HIRSHFELD PARTITION FROM MINIMUM INFORMATION LOSS

PROBLEM

An electron density ρ(r) is to be divided among M atoms, labelled A = 1, …, M. The position r ranges over a line or over three-dimensional space. An integral without limits covers the whole of that space, and its volume element is not written. The premises are as follows.

P1. The density satisfies ρ(r) ≥ 0, and the electron number N = ∫ρ is finite and positive.

P2. Each atom has a fixed reference density, its proatom ρ_A⁰(r). It is positive at every point and has a finite population N_A⁰ = ∫ρ_A⁰. The sum ρ⁰ = Σ_B ρ_B⁰ is the promolecule, with N⁰ = ∫ρ⁰.

P3. The integral ∫ρ |ln(ρ/ρ⁰)| is finite.

P4. A partition is a set of measurable functions ρ_A(r) ≥ 0 that satisfy, at every point,

  Σ_A ρ_A(r) = ρ(r).  (1)

No condition is placed on the separate populations N_A = ∫ρ_A.

P5. The information loss of a partition is defined as

  I = Σ_A ∫ρ_A ln(ρ_A/ρ_A⁰).  (2)

Logarithms are natural, and a term u ln(u/v) is given its limiting value 0 at u = 0. The densities are normalised to electron numbers, so I is a pure number.

(a) Show that I is defined for every partition.
(b) Find the partition at which I is stationary.
(c) Prove that this partition is the global minimum and that it is unique.
(d) Find the minimum value and a lower bound on it.
(e) Express the atomic populations and charges through ρ − ρ⁰.
(f) Apply the results to two exponential proatoms with different exponents on a line.

SOLUTION

(a) A basic inequality and the existence of I

For t ≥ 0 define

  φ(t) = t ln t − t + 1.

Then φ(0) = 1, φ(1) = 0 and, for t > 0, φ′(t) = ln t. The derivative is negative for 0 < t < 1 and positive for t > 1. Hence φ falls to zero at t = 1 and rises after it, so φ(t) > 0 for every t ≠ 1.

Put t = u/v with u ≥ 0 and v > 0, and multiply by v:

  u ln(u/v) − u + v = v φ(u/v) ≥ 0,  (3)

with equality if and only if u = v.

With u = ρ_A and v = ρ_A⁰, inequality (3) gives

  ρ_A ln(ρ_A/ρ_A⁰) ≥ ρ_A − ρ_A⁰ ≥ −ρ_A⁰.

By P2, each integrand in (2) is therefore bounded below by an integrable function. Each integral is either finite or +∞, and no expression of the form ∞ − ∞ can arise. The finite sum may consequently be taken under the integral sign:

  I = ∫g,  g = Σ_A ρ_A ln(ρ_A/ρ_A⁰).  (4)

(b) The stationary partition

The integrand g contains no derivatives of the ρ_A, and the constraint (1) links values at the same point. The values at one point can thus be varied independently of those at any other, and the constraint needs one Lagrange multiplier for each point, that is, a function λ(r).

Take a point with ρ > 0 and consider positive values of all the ρ_A. The Lagrange function at that point is

  ℓ = Σ_A ρ_A ln(ρ_A/ρ_A⁰) + λ (Σ_A ρ_A − ρ).

The proatoms are fixed, so setting the derivative with respect to each ρ_A to zero gives

  ∂ℓ/∂ρ_A = ln(ρ_A/ρ_A⁰) + 1 + λ = 0.

Solving for ρ_A,

  ρ_A = ρ_A⁰ exp(−1 − λ).  (5)

The factor exp(−1 − λ) carries no atomic label: at a given point, every proatom is scaled by the same amount. To find this amount, sum (5) over the atoms and use (1):

  ρ = ρ⁰ exp(−1 − λ),  so  exp(−1 − λ) = ρ/ρ⁰.

Substitution into (5) yields the Hirshfeld atoms, marked by the superscript H:

  ρ_Aᴴ(r) = w_A(r) ρ(r),  w_A(r) = ρ_A⁰(r) / Σ_B ρ_B⁰(r).  (6)

This is the stockholder rule: each atom receives the same fraction of the actual density as it contributes to the promolecule.

By P2 the weights satisfy w_A > 0 and Σ_A w_A = 1, so (6) is a partition in the sense of P4. At a point with ρ = 0, the constraint (1) and the conditions ρ_A ≥ 0 force every ρ_A to vanish, which again agrees with (6).

(c) Global minimum and uniqueness

To prove that (6) is the minimum, compare it with an arbitrary partition, including one in which some ρ_A vanish. Where ρ > 0, define the shares

  p_A = ρ_A/ρ,  with p_A ≥ 0 and Σ_A p_A = 1.

Since ρ_A = p_A ρ and ρ_A⁰ = w_A ρ⁰, the logarithm separates wherever p_A > 0:

  ln(ρ_A/ρ_A⁰) = ln(ρ/ρ⁰) + ln(p_A/w_A).

Multiply by p_A ρ and sum over A. Terms with p_A = 0 contribute nothing to either side, by the convention in P5. Using Σ_A p_A = 1 in the first term,

  g = ρ ln(ρ/ρ⁰) + ρ D,  D = Σ_A p_A ln(p_A/w_A).  (7)

Where ρ = 0, set D = 0; then (7) holds there too, with both sides zero.

The shares and the weights each sum to 1, so Σ_A (w_A − p_A) = 0. Add this zero to D and apply (3) term by term:

  D = Σ_A [p_A ln(p_A/w_A) − p_A + w_A] = Σ_A w_A φ(p_A/w_A) ≥ 0.  (8)

Every term of the last sum is non-negative and every w_A is positive. At a point with ρ > 0, D therefore vanishes if and only if p_A = w_A for all A.

Now integrate (7). The first term is integrable by P3, and the second is non-negative, so (4) becomes

  I = ∫ρ ln(ρ/ρ⁰) + X,  X = ∫ρ D ≥ 0.  (9)

The first term is fixed by ρ and the proatoms and is the same for every partition. The whole dependence on the partition lies in the excess X.

The stockholder partition has p_A = w_A and hence X = 0, so no partition has a smaller information loss. Conversely, suppose that X = 0. A non-negative function with zero integral vanishes almost everywhere, so ρD = 0 almost everywhere. At each such point either ρ = 0, and then all ρ_A vanish, or D = 0, and then p_A = w_A by (8). In both cases ρ_A = w_A ρ. The minimising partition is therefore (6), and it is unique up to changes on a set of measure zero.

(d) The minimum value

Putting X = 0 in (9) gives

  I_min = ∫ρ ln(ρ/ρ⁰).  (10)

The same value follows by direct substitution. Equation (6) gives ρ_Aᴴ/ρ_A⁰ = ρ/ρ⁰ for every atom, so atom A contributes

  I_A = ∫w_A ρ ln(ρ/ρ⁰)  (11)

to (2), and these contributions add up to (10) because the weights sum to 1. The least information loss of the atoms relative to the proatoms thus equals the information loss of the undivided density relative to the promolecule.

For a lower bound, apply (3) with u = ρ and v = (N/N⁰)ρ⁰. Both functions integrate to N, so the terms −u + v cancel on integration, leaving

  ∫ρ ln(ρ/ρ⁰) − N ln(N/N⁰) ≥ 0,

that is,

  I_min ≥ N ln(N/N⁰).  (12)

Equality holds if and only if ρ = (N/N⁰)ρ⁰ almost everywhere. In particular, for N = N⁰ the minimum is non-negative, and it is zero if and only if the density coincides with the promolecule almost everywhere. The condition N = N⁰ was not used in deriving (6) and (10), which hold under P1 to P5.

(e) Populations and charges

Define the deformation density Δρ = ρ − ρ⁰. Since w_A ρ⁰ = ρ_A⁰, equation (6) can be written as

  ρ_Aᴴ = ρ_A⁰ + w_A Δρ.

Integration gives

  N_A = N_A⁰ + ∫w_A Δρ.  (13)

Let Z_A be the nuclear charge and q_A = Z_A − N_A the atomic charge, both in units of the elementary charge. For neutral proatoms N_A⁰ = Z_A, and so

  q_A = −∫w_A Δρ.  (14)

Summing over the atoms gives Σ_A q_A = N⁰ − N, which is the total charge of the molecule.

(f) Two exponential proatoms on a line

Model. From here on, A and B name two particular atoms, with nuclei of unit charge at x = 0 and x = d. Their proatoms are

  ρ_A⁰ = (a/2) exp(−a|x|),  ρ_B⁰ = (b/2) exp(−b|x − d|).

Because ∫exp(−a|x|) dx = 2/a, each proatom holds one electron and is neutral. The molecular density is taken to be

  ρ = (1 + δ) ρ_A⁰ + (1 − δ) ρ_B⁰.  (15)

The four parameters are assumed values of the model: a = 4 Å⁻¹, b = 2 Å⁻¹, d = 1 Å and δ = 0.3. They satisfy a > b, so A is the more compact proatom, and 0 < δ < 1, so ρ is positive. The electron numbers are N = N⁰ = 2.

Dividing (15) by ρ⁰ and using w_B = 1 − w_A,

  ρ/ρ⁰ = 1 + δ(2w_A − 1).

This ratio lies between 1 − δ and 1 + δ. Its logarithm is therefore bounded, and P3 is satisfied.

Weights. From (6),

  w_A = 1/(1 + exp s),  s(x) = ln(ρ_B⁰/ρ_A⁰) = ln(b/a) + a|x| − b|x − d|.

Introduce c = ln(a/b) + bd = 2.69. Resolving the absolute values gives three linear pieces:

  s = −c − (a − b)x  for x ≤ 0,
  s = −c + (a + b)x  for 0 ≤ x ≤ d,
  s = −c + 2bd + (a − b)x  for x ≥ d.

Since a > b, s decreases for x < 0 and increases for x > 0. The weight w_A thus peaks at nucleus A, where w_A(0) = 0.937. At nucleus B it has fallen to w_A(d) = 0.0353.

The two atoms have equal weights where s = 0. Here s(0) < 0 < s(d), so there are two such points:

  x₁ = −c/(a − b) = −1.35 Å,
  x₂ = c/(a + b) = 0.449 Å.

Atom A has the larger share between x₁ and x₂. As x → ±∞, s grows without bound and w_A → 0. The more diffuse atom B therefore receives the larger share in both tails, including the tail on the far side of A.

The position x runs through both nuclei in the plot of the weights w_A and w_B = 1 − w_A, drawn for a = 4 Å⁻¹, b = 2 Å⁻¹ and d = 1 Å. The weight w_A has a cusp of height 0.937 at nucleus A, x = 0, and falls more steeply towards B than away from it. The curves cross at the value 1/2 at x₁ and x₂, and outside this interval B takes the larger share of the density.

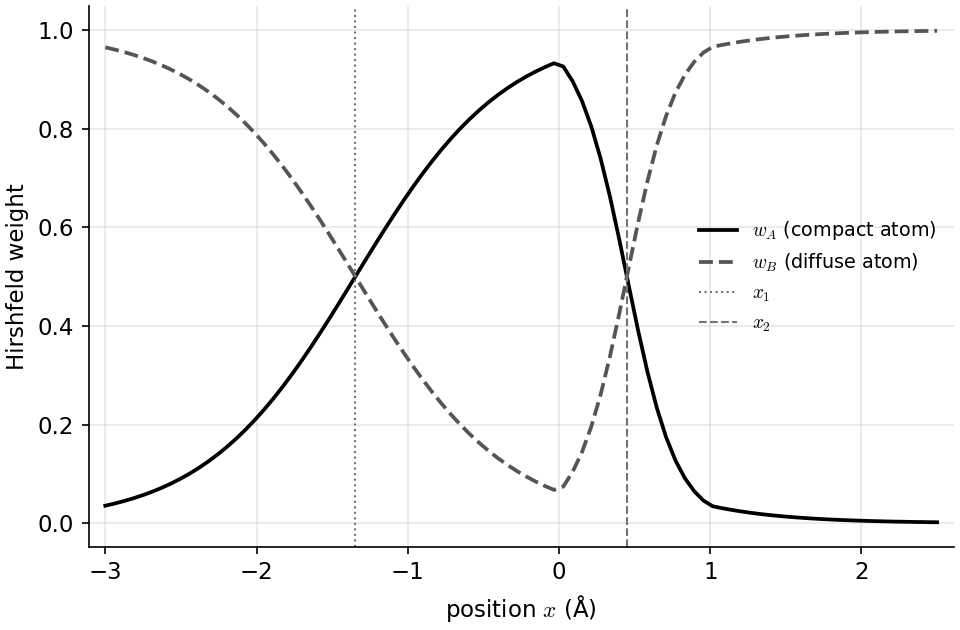

Populations. Equation (15) gives Δρ = δ(ρ_A⁰ − ρ_B⁰). Writing ρ_A⁰ − ρ_B⁰ = ρ⁰ − 2ρ_B⁰, we obtain

  w_A Δρ = δ (ρ_A⁰ − 2ρ_A⁰ρ_B⁰/ρ⁰).

Equations (13) and (14) then give

  N_A = 1 + δ(1 − S),  N_B = 1 − δ(1 − S),  q_A = −q_B = −δ(1 − S),  (16)

where

  S = ∫2ρ_A⁰ρ_B⁰/ρ⁰.

The integrand is positive, so S > 0. It can also be written as

  2ρ_A⁰ρ_B⁰/ρ⁰ = ρ⁰/2 − (ρ_A⁰ − ρ_B⁰)²/(2ρ⁰).

The first term on the right integrates to 1, and the subtracted term has a positive integral because the proatoms differ. Hence 0 < S < 1, and the Hirshfeld charge transfer δ(1 − S) is smaller than the coefficient δ in (15).

Numerical quadrature, with the range divided at the cusps x = 0 and x = d, gives S = 0.378. From (16),

  N_A = 1.186,  N_B = 0.814,  q_A = -0.186,  q_B = 0.186.

Information loss. Quadrature of (10) gives I_min = 0.0574, which is positive, as (12) requires for N = N⁰ and ρ ≠ ρ⁰. The atomic contributions (11) are I_A = 0.2093 and I_B = -0.1519. A single contribution can thus be negative although the sum is positive.

Two other partitions of the same density serve to check (9).

The component partition assigns to each atom its own term of (15): ρ_A = (1 + δ)ρ_A⁰ and ρ_B = (1 − δ)ρ_B⁰. Then N_A = 1 + δ. The logarithms in (2) are constants, so

  I = (1 + δ) ln(1 + δ) + (1 − δ) ln(1 − δ).

Its excess X is the integral of ρD with p_A = (1 + δ)ρ_A⁰/ρ and p_B = (1 − δ)ρ_B⁰/ρ.

The sharp cut assigns all the density at x < x₂ to A and all the rest to B. Integrating (15) up to x₂, which lies between the nuclei,

  N_A = (1 + δ)[1 − (1/2) exp(−a x₂)] + (1/2)(1 − δ) exp[−b(d − x₂)].

Its loss (2) is the integral of ρ ln(ρ/ρ_A⁰) over x < x₂ plus that of ρ ln(ρ/ρ_B⁰) over x > x₂. In its excess, D = −ln w_A to the left of the cut and D = −ln w_B to the right.

Evaluating I from (2) and X separately from its definition in (9) gives:

  Stockholder:  N_A = 1.186,  I = 0.0574,  X = 0
  Component:  N_A = 1.300,  I = 0.0914,  X = 0.0340
  Sharp cut:  N_A = 1.308,  I = 0.3623,  X = 0.3049

In each row I − X equals I_min = 0.0574 to within rounding, in agreement with (9). Both alternatives have a positive excess, and the stockholder partition, which moves 0.186 electron from B to A in this model, has the least information loss.